Surface pH under parallel hydrogen evolution: a two-site model of an unbuffered plating bath

Each electron that a cathode spends on hydrogen removes one proton from the adjacent solution or adds one hydroxide ion to it. Diffusion has to make up the difference, and this balance fixes the pH at the surface. A model with two sites, one for the surface and one for the bulk, gives that pH in closed form, together with the hydrogen current above which metal hydroxide can precipitate. We solve it for a model unbuffered cobalt bath and then show that a continuous diffusion film obeys the same equation.

1. Conventions and premises

The cathode is a plane at x = 0. A stagnant film extends to x = δ, where the solution has the composition of the stirred bulk. The subscripts s and b mark surface and bulk values. The concentrations of protons, hydroxide ions and metal ions M²⁺ are h, w and c. Concentrations stand in for activities, so pH = −log₁₀[h/(1 mol/L)]. F is the Faraday constant, and cathodic current densities count as positive.

Three reactions run at the cathode:

M²⁺ + 2e⁻ → M, with current density i_M
2H⁺ + 2e⁻ → H₂, with current density i_1
2H₂O + 2e⁻ → H₂ + 2OH⁻, with current density i_2

The hydrogen current density is i_H = i_1 + i_2. We treat i_M and i_H as imposed, so no electrode rate law is needed. The premises are:

(a) The state is steady, and the hydrogen leaves without stirring the film.

(b) Supporting salt is in excess, so migration is dropped for H⁺, OH⁻ and M²⁺. They move by Fick's law with constant diffusivities D_H, D_OH and D_M.

(c) The bath is unbuffered. Its anions bind no protons, and the metal ion forms no dissolved complexes with hydroxide or with the anions.

(d) Water is at equilibrium at the surface and in the bulk: h_s w_s = h_b w_b = K_w.

(e) No solid hydroxide has formed yet.

2. The two-site model

Site b is a reservoir of fixed composition. Site s touches the cathode. One link joins them, and a species with diffusivity D crosses it with a flux equal to D/δ times its concentration difference. This is the smallest arrangement in which the surface can differ from the bulk.

Let r be the net rate, per unit electrode area, at which H⁺ and OH⁻ combine to water on site s. The steady balances of protons and hydroxide ions on that site are

0 = (D_H/δ)(h_b − h_s) − i_1/F − r,   (1)

0 = (D_OH/δ)(w_b − w_s) + i_2/F − r.   (2)

Recombination removes one ion of each kind, so r cancels when (2) is subtracted from (1):

i_H = (F/δ)[D_H(h_b − h_s) + D_OH(w_s − w_b)].   (3)

The currents i_1 and i_2 enter through their sum. The surface pH therefore does not depend on whether the hydrogen comes from protons or from water. Premise (d) now eliminates w:

i_H = (F/δ)[D_H(h_b − h_s) + D_OH K_w(1/h_s − 1/h_b)].   (4)

The first term is the supply of protons to the surface, and the second is the removal of hydroxide from it. The right side falls steadily as h_s rises, so each hydrogen current belongs to one surface pH.

The metal ion takes two electrons, and its balance on site s reads i_M = (2F D_M/δ)(c_b − c_s). Hence

c_s = c_b(1 − i_M/i_ML), with i_ML = 2F D_M c_b/δ.   (5)

Here i_ML is the limiting current density of the metal, and we require i_M < i_ML.

3. Solution in closed form

Define the diffusion-weighted excess of acid,

Ψ = D_H h − D_OH w.

Equation (3) says that Ψ_s = Ψ_b − i_H δ/F, so Ψ_s is linear in the current. Inserting w_s = K_w/h_s gives the quadratic D_H h_s² − Ψ_s h_s − D_OH K_w = 0. Its roots have a negative product, and the positive one is

h_s = [Ψ_s + √(Ψ_s² + 4 D_H D_OH K_w)]/(2 D_H).   (6)

Three constants put this into a form that is easier to read:

h_0 = √(D_OH K_w/D_H),
i_0 = (F/δ)(D_H h_b − D_OH K_w/h_b),
i_w = (2F/δ)√(D_H D_OH K_w).

At h = h_0 the quantity Ψ vanishes, and we call the corresponding pH value pH_0. Wherever water is at equilibrium, FΨ/δ = i_w sinh[ln(h/h_0)]. Since FΨ_s/δ = i_0 − i_H, the surface pH is

pH_s = pH_0 + arsinh[(i_H − i_0)/i_w]/ln 10.   (7)

The curve is a step centered on the current i_0. Its slope is

d(pH_s)/di_H = 1/{ln 10 · √[i_w² + (i_H − i_0)²]},

which is largest at i_H = i_0, so i_w sets the width of the steep part.

The center can also be written i_0 = (F D_H h_b/δ)[1 − (h_0/h_b)²]. The prefactor is the limiting current density of the protons. In an acid bath with h_b ≫ h_0, the step thus lies where hydrogen evolution uses up the protons that diffusion can deliver. Its position is then proportional to h_b and inversely proportional to δ.

Far from the center, where |i_H − i_0| ≫ i_w, equation (6) reduces to two straight lines:

h_s ≈ (i_0 − i_H)δ/(F D_H) below the step,
w_s ≈ (i_H − i_0)δ/(F D_OH) above it.

Below the step, protons carry the balance across the film. Above it, the surface hydroxide concentration grows in proportion to i_H − i_0.

4. Numbers for a model unbuffered cobalt bath

Let M stand for cobalt in a bath for interconnect fill, with a bulk pH of 3. The following are assumed round parameters, and all results that rest on them belong to the model:

Film thickness: δ = 50 µm
Proton diffusivity: D_H = 9 × 10⁻⁹ m²/s
Hydroxide diffusivity: D_OH = 5 × 10⁻⁹ m²/s
Metal ion diffusivity: D_M = 7 × 10⁻¹⁰ m²/s
Bulk metal concentration: c_b = 0.05 mol/L
Ion product of water: K_w = 1 × 10⁻¹⁴ (mol/L)²
Solubility product of M(OH)₂: K_sp = 1 × 10⁻¹⁵ (mol/L)³

They give pH_0 = 7.13, i_0 = 1.737 mA/cm² and i_w = 2.59 × 10⁻⁴ mA/cm². The fraction (h_0/h_b)² by which i_0 falls short of the proton limiting current is 5.6 × 10⁻⁹. Equation (7) yields:

i_H/i_0 | i_H in mA/cm² | surface pH
0 | 0 | 3.00
0.5 | 0.868 | 3.30
0.9 | 1.563 | 4.00
0.99 | 1.719 | 5.00
1 | 1.737 | 7.13
1.01 | 1.754 | 9.26
1.1 | 1.910 | 10.26
2 | 3.473 | 11.26

Half of i_0 raises the surface pH by 0.30 units above the bulk value. In contrast, the four units from pH_0 − 2 to pH_0 + 2 are crossed within a current interval of 2 i_w sinh(2 ln 10), which is 1.5 percent of i_0.

The surface pH from (7) is plotted against the hydrogen current density for the model film, δ = 50 µm, and for films twice and half as thick, with the bulk pH of 3 and the other parameters held fixed. Each curve rises slowly at first, jumps through pH_0 = 7.13 at i_H = i_0 and then flattens on the alkaline side. Because i_0 is inversely proportional to δ, halving the film thickness moves the step to twice the current.

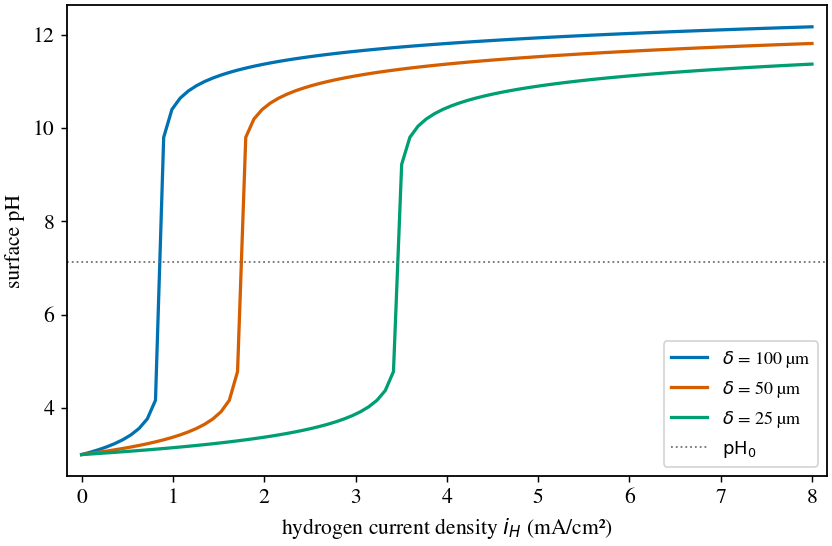

5. The threshold for precipitation

By the solubility-product law, solid M(OH)₂ can form where the saturation ratio S = c w²/K_sp exceeds 1. At the surface w_s = K_w/h_s, so the condition is

K_w/h_s > √(K_sp/c_s).   (8)

The metal concentration in (8) is the surface value from (5). Depletion of the metal therefore raises the pH needed for precipitation. The condition says when the solid can form and makes no statement about its rate.

Equality in (8) defines the proton concentration h_p = K_w√(c_s/K_sp) and the corresponding value pH_p. Inverting (7) gives the threshold hydrogen current:

i_p = i_0 + i_w sinh[(pH_p − pH_0) ln 10].   (9)

The surface is supersaturated for i_H > i_p. Entries of the table beyond this current describe the supersaturated solution of premise (e).

Take a metal current density of 5 mA/cm². With i_ML = 13.5 mA/cm², the surface concentration is c_s = 0.0315 mol/L, and saturation is reached at pH_p = 7.25. This lies on the steep part of the step, and (i_p − i_0)/i_0 is 4.3 × 10⁻⁵. The saturation ratio at the surface goes from 3.1 × 10⁻⁵ at i_H = 0.99 i_0 to 1.0 × 10⁴ at i_H = 1.01 i_0.

The steepness makes the threshold insensitive to the assumed solubility product. Dividing K_sp by 100 gives (i_p − i_0)/i_0 = −5.5 × 10⁻⁴, and multiplying it by 100 gives 9.8 × 10⁻⁴. Over this whole range the threshold stays within 1 percent of the proton limiting current.

The threshold can also be stated as a current efficiency, η = i_M/(i_M + i_H). The surface stays undersaturated as long as

η > i_M/(i_M + i_p).   (10)

At the chosen metal current, the model bath needs an efficiency above 74.2 percent.

6. Comparison with the continuous film

Now let h and w vary with x, and let ρ(x) be the net rate of recombination per unit volume, with any rate law. With primes for derivatives with respect to x, the steady diffusion equations are

D_H h″ = ρ and D_OH w″ = ρ.

Their difference is Ψ″ = 0, so Ψ is linear across the film. At the cathode each electron spent on hydrogen removes a proton or adds a hydroxide ion, which fixes the slope: Ψ′ = D_H h′ − D_OH w′ = i_H/F. Therefore

Ψ(x) = Ψ_b − (i_H/F)(δ − x).   (11)

At x = 0 this is equation (3), and premise (d) turns it into (4). The metal ion does not react inside the film, so its profile is linear too and gives (5). The general statement for the film thus coincides with the two-site result, and (6) to (10) carry over unchanged. One link is enough because a single difference quotient gives the slope of a straight line without error.

The continuous film adds the interior profile. If water is at equilibrium at every x, the steps that led to (7) give

pH(x) = pH_0 + arsinh{[i_H(1 − x/δ) − i_0]/i_w}/ln 10.   (12)

For i_H > i_0 > 0 the pH passes through pH_0 at the plane

x_0 = δ(1 − i_0/i_H),

where the hydroxide leaving the cathode meets the protons arriving from the bulk. At i_H = 2 i_0 this plane lies at x_0 = 25 µm, in the middle of the film, and the pH there is 7.13. A straight line drawn for h between the two sites would give pH 3.30 at the same place. Interior values must therefore be interpolated in Ψ and converted to pH afterwards.

We can also check that the surface is the first place to saturate. Moving away from the cathode, c rises while w falls. With ξ = x/δ, the linear metal profile and (12) give

d(ln S)/dξ = i_M/[i_ML − i_M(1 − ξ)] − 2 i_H/√{i_w² + [i_H(1 − ξ) − i_0]²}.

Set i_H = i_p, which is less than 2 i_0 in our example. The first term is then at most i_M/(i_ML − i_M) = 0.588. The subtracted term is at least 2 i_p/√(i_w² + i_0²) = 2.00. So S falls throughout the film from its surface value of 1. At a smaller hydrogen current, (12) gives a smaller w at every interior point. For these parameters, no part of the film saturates before site s does.

7. The role of the unbuffered premise

The same two sites show what changes if the anion of the metal salt binds protons, contrary to premise (c). Let its two forms A and HA be at equilibrium, with acid constant K_a, and let them share one diffusivity D_A. The cathode consumes neither form, so their total concentration a is the same on both sites. The concentration of HA is a h/(K_a + h).

Each HA that crosses the link and dissociates on site s delivers one proton. Adding its balance to (1) therefore adds to the right side of (4) the term

Δi = (F D_A a/δ)[h_b/(K_a + h_b) − h_s/(K_a + h_s)].   (13)

The saturation condition (8) is unchanged, so the threshold rises by Δi evaluated at h_s = h_p. Take one such anion per metal ion, a = c_b, with the assumed values K_a = 0.01 mol/L and D_A = 10⁻⁹ m²/s. Then Δi = 0.877 mA/cm², and the threshold moves from 1.74 to 2.61 mA/cm². Because Δi is positive whenever h_p < h_b, the unbuffered threshold (9) is a lower bound for a bath that contains such an anion and meets the other premises.